**Carbon monoxide as the sole oxidized carbon product**

**Student:** For C₄F₈ and O₂ removing silicon nitride deposits, you cap the free fluorine by assuming that carbon leaves as CO or as unreacted feed. Suppose some leaves as CO₂. That molecule holds no fluorine, so why should the cap move?

**Lecturer:** Because the assumption enters through the oxygen budget. Take a steady inlet of $\mathrm{C}_a\mathrm{F}_b$ and O₂ alone, with O₂ mole fraction $y$. No carbon stays behind, and the deposit neither supplies nor takes oxygen. "Free" fluorine means atoms not bound to carbon, including those that end up in SiF₄. Let $x$ feed molecules be converted per inlet molecule. They free $F=bx$ atoms.

**Student:** And CO costs one oxygen atom per carbon.

**Lecturer:** So $ax\le 2y$, while the feed supply gives $x\le 1-y$. Hence
$$F\le\min\left[b(1-y),\ \frac{2yb}{a}\right].$$
The first bound falls with $y$ and the second rises, so the maximum lies where they cross:
$$y_0=\frac{a}{2+a},\qquad F_0=\frac{2b}{2+a}.$$

**Student:** Now drop the assumption.

**Lecturer:** Let a fraction $\varepsilon$ of the oxidized carbon atoms leave as CO₂ and the rest as CO. The oxygen cost per carbon becomes $(1-\varepsilon)+2\varepsilon=1+\varepsilon$. The feed bound is unchanged, but the oxygen bound becomes $2yb/[a(1+\varepsilon)]$. The new crossing is
$$y_\varepsilon=\frac{a(1+\varepsilon)}{2+a(1+\varepsilon)},\qquad F_\varepsilon=\frac{2b}{2+a(1+\varepsilon)}.$$
Expanding in $\varepsilon$,
$$F_\varepsilon=F_0\left[1-\frac{a}{2+a}\,\varepsilon+O(\varepsilon^2)\right].$$

**Student:** I don't trust that coefficient. If each carbon costs a fraction $\varepsilon$ more oxygen, I should lose a fraction $\varepsilon$ of the fluorine.

**Lecturer:** You would, if you kept the old mixture. At $y=y_0$ the oxygen bound is the lower one, and it gives
$$F=\frac{F_0}{1+\varepsilon}=F_0\left[1-\varepsilon+O(\varepsilon^2)\right].$$
My coefficient belongs to the best mixture for each $\varepsilon$. Adding oxygen recovers part of the loss, at the price of less feed.

Readjusting the mixture from $y_0$ to $y_\varepsilon$ is shown here for C₄F₈ ($a=4$, $b=8$), with the cap on $F$ plotted against $y$ for the two extremes, all CO ($\varepsilon=0$) and all CO₂ ($\varepsilon=1$). At the old mixture the CO₂ curve is still rising along its oxygen bound, so adding oxygen lifts the cap until it meets the unchanged feed bound. That new peak lies to the right of the CO peak and below it.

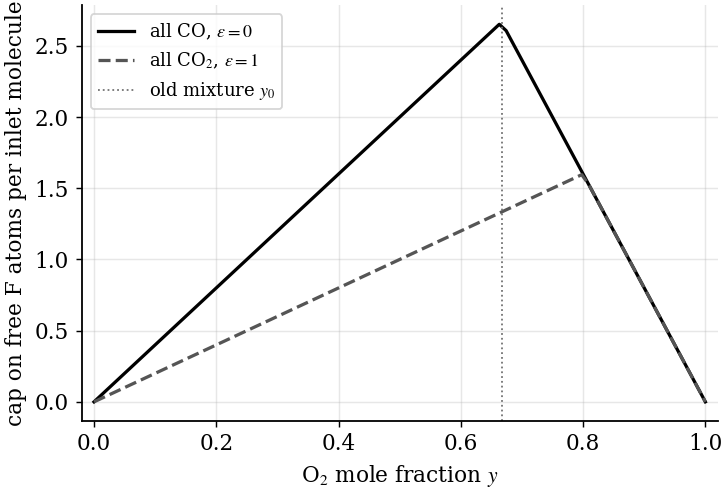

**Student:** What if all of the oxidized carbon becomes CO₂?

**Lecturer:** Set $\varepsilon=1$ in the full expressions, not in the expansion: $F_1=b/(1+a)$ at $y_1=a/(1+a)$.

**Student:** Then give me numbers for C₄F₈.

**Lecturer:** With $a=4$ and $b=8$, the first-order loss is $2\varepsilon/3$ at the best mixture. For an assumed $\varepsilon=$ 0.1:

| Case | O₂ fraction | Free F per inlet molecule |
|---|---:|---:|
| CO only, best mixture | 0.667 | 2.67 |
| Some CO₂, old mixture | 0.667 | 2.42 |
| Some CO₂, new best mixture | 0.688 | 2.50 |

The first-order loss at the best mixture is 6.67 %; the full expression gives 6.25 %. Without readjustment the full loss is 9.09 %.

**Student:** And the nitride?

**Lecturer:** Let it leave by
$$\mathrm{Si_3N_4}+12\,\mathrm{F}\rightarrow 3\,\mathrm{SiF_4}+2\,\mathrm{N_2}.$$
The removal ceiling is then $F/12$ formula units per inlet molecule. At the best mixtures it drops from 0.222 to 0.208, the same 6.25 %. These losses belong to the model with the assumed $\varepsilon$.